\section*{Sub-Nernstian pH response of an oxide surface potential}

\subsection*{Result}

An oxide surface exchanges protons with an electrolyte at temperature $T$. Let $\psi_0$ be the potential of the surface plane relative to the bulk solution, $B$ the intrinsic buffer capacity of the surface sites and $C$ the differential capacitance per area of the solution side. Then
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}=-\frac{kT\ln 10}{q}\;\frac{1}{1+\dfrac{kT\,C\ln 10}{q^2B}},
\label{main}
\end{equation}
where $q>0$ is the elementary charge and $k$ the Boltzmann constant. With the binding capacitance
\begin{equation}
C_B=\frac{q^2B}{kT\ln 10}
\label{cb}
\end{equation}
the same result reads
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}=-\frac{kT\ln 10}{q}\;\frac{C_B}{C_B+C}.
\label{divider}
\end{equation}
For finite positive $B$ and $C$ the magnitude of the slope is smaller than the Nernst value $kT\ln 10/q$. It tends to that value when $C_B/C\to\infty$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The bulk solution has potential zero, and $\mathrm{pH}=-\log_{10}a_b$, where $a_b$ is the bulk activity of hydrogen ions. The surface pH is $\mathrm{pH}_s=-\log_{10}a_s$, where $a_s$ is their activity at the surface plane.
\item Hydrogen ions at the surface plane are in equilibrium with those in the bulk, and their standard chemical potential is the same in both places.
\item The surface charge per area, $\sigma_0$, comes from proton exchange alone and is a differentiable function of $\mathrm{pH}_s$ at fixed $T$. Its buffer capacity,
\begin{equation}
B=-\frac{1}{q}\frac{d\sigma_0}{d\mathrm{pH}_s}>0,
\label{bdef}
\end{equation}
counts elementary charges per area and per unit of surface pH.
\item The electric field inside the oxide is zero, so the solution carries the whole countercharge $-\sigma_0$. At fixed $T$ and fixed ion concentration this balance is a differentiable relation $\sigma_0=G(\psi_0)$, with
\begin{equation}
C=\frac{dG}{d\psi_0}>0.
\label{cdef}
\end{equation}
\end{enumerate}
In a small interval about an operating point, $C$ is therefore the factor between a change of charge and the change of potential that accompanies it. Both $B$ and $C$ are evaluated at that operating point.

\subsection*{Proof}

\paragraph{Surface pH.} Premise 2 equates the electrochemical potentials of the hydrogen ion at the surface plane and in the bulk:
\begin{equation}
\mu^\circ+kT\ln a_s+q\psi_0=\mu^\circ+kT\ln a_b .
\end{equation}
Hence $a_s=a_b\exp(-q\psi_0/kT)$. The negative decimal logarithm gives
\begin{equation}
\mathrm{pH}_s=\mathrm{pH}+\frac{q\psi_0}{kT\ln 10}.
\label{phs}
\end{equation}
A positive surface repels hydrogen ions, and its surface pH lies above the bulk pH.

\paragraph{Charge balance.} The charge produced by the sites equals the charge that the solution balances. The potential is therefore a zero of
\begin{equation}
\Phi(\psi_0,\mathrm{pH})=G(\psi_0)-\sigma_0\!\left(\mathrm{pH}+\frac{q\psi_0}{kT\ln 10}\right).
\label{phi}
\end{equation}
The chain rule with (\ref{bdef}) and (\ref{cdef}) gives the two partial derivatives
\begin{equation}
\frac{\partial\Phi}{\partial\psi_0}=C+qB\,\frac{q}{kT\ln 10}=C+C_B,
\qquad
\frac{\partial\Phi}{\partial\mathrm{pH}}=qB .
\label{partials}
\end{equation}
The first is positive, so $\Phi$ rises strictly with $\psi_0$ and has at most one zero at a given pH. Where a zero exists, the implicit function theorem makes $\psi_0$ a differentiable function of pH, provided that the derivatives in (\ref{partials}) are continuous.

\paragraph{Slope.} Along the solution $\Phi$ stays zero, and its total derivative vanishes:
\begin{equation}
(C+C_B)\frac{d\psi_0}{d\mathrm{pH}}+qB=0 .
\end{equation}
By (\ref{cb}), $qB=C_B\,kT\ln 10/q$. Division by $C+C_B$ gives (\ref{divider}), and division of numerator and denominator by $C_B$ gives (\ref{main}). This completes the proof.

\subsection*{Consequences}

\paragraph{Surface pH and charge.} Differentiation of (\ref{phs}) and insertion of (\ref{divider}) give
\begin{equation}
\frac{d\,\mathrm{pH}_s}{d\,\mathrm{pH}}=\frac{C}{C+C_B},
\qquad
\frac{d\sigma_0}{d\,\mathrm{pH}}=-\frac{qB\,C}{C+C_B}.
\end{equation}
The part of a bulk pH change that does not appear as a Nernst potential appears as a change of surface pH. That change is what alters the site charge.

\paragraph{Limits.} At fixed $C$,
\begin{equation}
\lim_{B\to\infty}\frac{d\psi_0}{d\mathrm{pH}}=-\frac{kT\ln 10}{q},
\qquad
\lim_{B\to0}\frac{1}{B}\frac{d\psi_0}{d\mathrm{pH}}=-\frac{q}{C}.
\end{equation}
In the second limit the surface pH follows the bulk pH. Each unit of pH then removes the charge $qB$ per area, which lowers the potential by $qB/C$.

\paragraph{Criterion for a Nernst response.} The relative shortfall from the Nernst slope is $C/(C+C_B)$. It is at most $\varepsilon$, with $0<\varepsilon<1$, if and only if
\begin{equation}
B\ge\frac{1-\varepsilon}{\varepsilon}\,\frac{kT\,C\ln 10}{q^2}.
\label{crit}
\end{equation}
The required buffer capacity is proportional to $C$. A value of $B$ is thus large or small in comparison with $kT\,C\ln 10/q^2$.

\subsection*{Buffer capacity of amphoteric sites}

Let the surface carry $N_s$ equal sites per area. Each site M is in one of the states $\mathrm{MOH_2^+}$, $\mathrm{MOH}$ and $\mathrm{MO^-}$, to which the charges $+q$, $0$ and $-q$ are assigned. Their densities are $N_+$, $N_0$ and $N_-$, and their activities are proportional to these densities with a common factor. The two dissociation equilibria are
\begin{equation}
K_1=\frac{a_sN_0}{N_+},\qquad K_2=\frac{a_sN_-}{N_0}.
\end{equation}
Thus $N_+:N_0:N_-=a_s^2:K_1a_s:K_1K_2$, and
\begin{equation}
\sigma_0=q(N_+-N_-)=qN_s\frac{a_s^2-K_1K_2}{a_s^2+K_1a_s+K_1K_2}.
\label{site1}
\end{equation}
The charge vanishes at $a_s=\sqrt{K_1K_2}$. With $\mathrm{p}K_i=-\log_{10}K_i$ this is the surface pH
\begin{equation}
\mathrm{pH}_z=\frac{\mathrm{p}K_1+\mathrm{p}K_2}{2}.
\end{equation}
Define $u=(\mathrm{pH}_s-\mathrm{pH}_z)\ln 10$ and $r=\sqrt{K_1/K_2}$. Then $a_s=\sqrt{K_1K_2}\,e^{-u}$. Division of numerator and denominator in (\ref{site1}) by $K_1K_2e^{-u}$ gives
\begin{equation}
\sigma_0=-qN_s\frac{2\sinh u}{r+2\cosh u}.
\label{site2}
\end{equation}
Because $du/d\mathrm{pH}_s=\ln 10$, definition (\ref{bdef}) and the quotient rule yield
\begin{equation}
B=N_s\ln 10\;\frac{2\cosh u\,(r+2\cosh u)-4\sinh^2u}{(r+2\cosh u)^2}
=2N_s\ln 10\;\frac{2+r\cosh u}{(r+2\cosh u)^2}.
\label{bsite}
\end{equation}
The last form uses $\cosh^2u-\sinh^2u=1$. It is positive for every real $u$, as premise 3 requires. At zero charge,
\begin{equation}
B_z=\frac{2N_s\ln 10}{r+2}.
\label{bz}
\end{equation}
If $\mathrm{p}K_2>\mathrm{p}K_1$, a wide separation of the two values makes $r$ large and $B_z$ small: most sites are then neutral at $\mathrm{pH}_z$, and few change state when the pH shifts.

With $x=\cosh u\ge1$, the derivative of the fraction in (\ref{bsite}) is
\begin{equation}
\frac{d}{dx}\frac{2+rx}{(r+2x)^2}=\frac{r^2-2rx-8}{(r+2x)^3}.
\end{equation}
At $x=1$ its numerator is $(r-4)(r+2)$. For $r>4$ the buffer capacity therefore has a local minimum at zero charge.

\subsection*{Capacitance of the solution side}

The solution contains monovalent ions, with bulk number density $n_0$ of cations and the same density of anions. A charge-free layer of constant capacitance $C_S$ per area separates the surface plane from the diffuse region, which begins at $x=0$ with potential $\psi_d$. In the diffuse region the ions are point charges that follow the Boltzmann distribution in the mean potential $\psi(x)$, and the permittivity $\epsilon$ is constant. The Poisson equation is then
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{2qn_0}{\epsilon}\sinh\frac{q\psi}{kT}.
\end{equation}
Multiply it by $2\,d\psi/dx$ and integrate from the bulk, where $\psi$ and $d\psi/dx$ vanish:
\begin{equation}
\left(\frac{d\psi}{dx}\right)^2=\frac{4n_0kT}{\epsilon}\left(\cosh\frac{q\psi}{kT}-1\right)
=\frac{8n_0kT}{\epsilon}\sinh^2\frac{q\psi}{2kT}.
\end{equation}
Since $\psi$ decays to zero, its derivative has the sign opposite to $\psi$. The countercharge fixes $\sigma_0=-\epsilon\,(d\psi/dx)_{x=0}$, so
\begin{equation}
\sigma_0=\sqrt{8\epsilon n_0kT}\,\sinh\frac{q\psi_d}{2kT},
\qquad
\psi_0=\psi_d+\frac{\sigma_0}{C_S}.
\label{gcs}
\end{equation}
Differentiation of the first relation gives the diffuse capacitance
\begin{equation}
C_d=\frac{d\sigma_0}{d\psi_d}=\sqrt{\frac{2\epsilon n_0q^2}{kT}}\,\cosh\frac{q\psi_d}{2kT}.
\label{cd}
\end{equation}
Differentiation of the second relation with respect to $\sigma_0$ gives
\begin{equation}
\frac1C=\frac1{C_S}+\frac1{C_d}.
\label{series}
\end{equation}
Here $C$ is positive, as premise 4 requires. By (\ref{gcs}), $G$ takes every real value, whereas the site charge lies between $-qN_s$ and $qN_s$. The function $\Phi$ therefore changes sign, and a solution $\psi_0$ exists at every pH.

\subsection*{Slope at the point of zero charge}

If the bulk pH equals $\mathrm{pH}_z$, then $\psi_0=0$ makes both sides of the charge balance zero. It is the solution, because $\Phi$ has at most one zero. Insertion of (\ref{bz}) into (\ref{cb}) gives
\begin{equation}
C_B=\frac{2q^2N_s}{(r+2)kT},
\end{equation}
and (\ref{main}) becomes
\begin{equation}
\left.\frac{d\psi_0}{d\mathrm{pH}}\right|_{\mathrm{pH}_z}
=-\frac{kT\ln 10}{q}\left[1+\frac{(r+2)kT\,C_z}{2q^2N_s}\right]^{-1},
\label{slopez}
\end{equation}
where $C_z$ is (\ref{series}) at $\psi_d=0$.

\subsection*{Illustration: hafnium oxide film in dilute ammonium chloride}

A model hafnium oxide film stands in ammonium chloride solution at 298 K and pH 7. The total cation concentration, ammonium plus hydrogen ions, is held at 1 mol\,m$^{-3}$ while the pH changes. Ammonium and chloride ions do not bind to the surface in this model.

The assumed site parameters are $N_s=5$ nm$^{-2}$, $\mathrm{p}K_1=4.5$ and $\mathrm{p}K_2=9.5$. The assumed solution parameters are $C_S=0.2$ F\,m$^{-2}$ and a relative permittivity of 80. The results below belong to this model.

The two $\mathrm{p}K$ values place $\mathrm{pH}_z$ at the bulk pH, so (\ref{slopez}) applies. The steps are:
\begin{itemize}
\item The separation of the equilibria gives $r=316$. From (\ref{bz}), $B_z=0.0724$ nm$^{-2}$ per unit of surface pH.
\item The binding capacitance is $C_B=0.196$ F\,m$^{-2}$.
\item The diffuse capacitance at zero potential is 0.0730 F\,m$^{-2}$. In series with $C_S$ it gives $C_z=0.0535$ F\,m$^{-2}$.
\item The Nernst magnitude $kT\ln 10/q$ is 59.1 mV per pH unit.
\end{itemize}
The response of the model surface is therefore
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}=-46.5\ \mathrm{mV\ per\ pH\ unit},
\end{equation}
which is 78.6 percent of the Nernst slope.

For a rise of the pH to 7.2, this slope predicts a surface potential of $-9.29$ mV. The numerical solution of the full charge balance, (\ref{site2}) with (\ref{phs}) and (\ref{gcs}), is $-9.29$ mV. The two values agree to within 1 percent.

To bring the shortfall down to 5 percent at the same $C_z$, criterion (\ref{crit}) requires a buffer capacity of at least 0.375 nm$^{-2}$ per unit of surface pH, which is 5.18 times the value of the model film.

How does the response approach the Nernst slope as the buffer capacity grows? The plot shows the magnitude of (\ref{main}) against $B$ at 298 K, with $C$ held at $C_z=0.0535$ F\,m$^{-2}$. The curve is still rising clearly at the buffer capacity of the model film, whereas beyond the value required by (\ref{crit}) it flattens and a further increase of $B$ gains little.

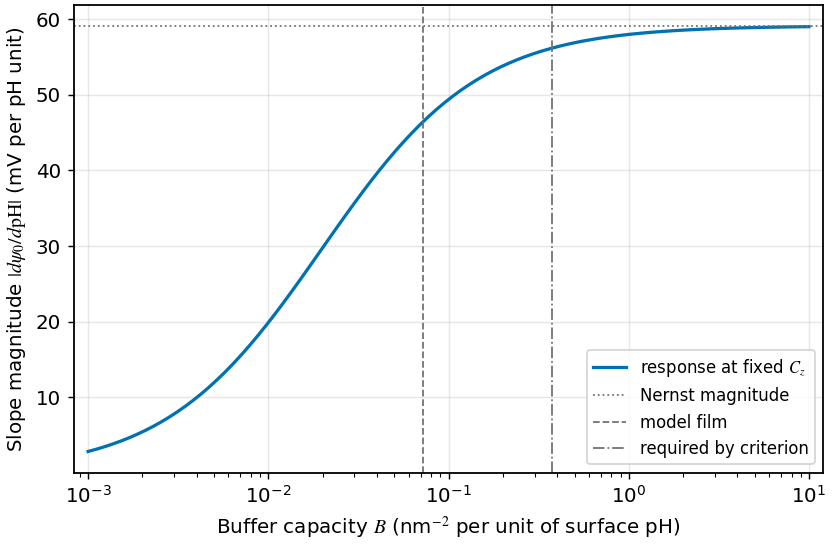

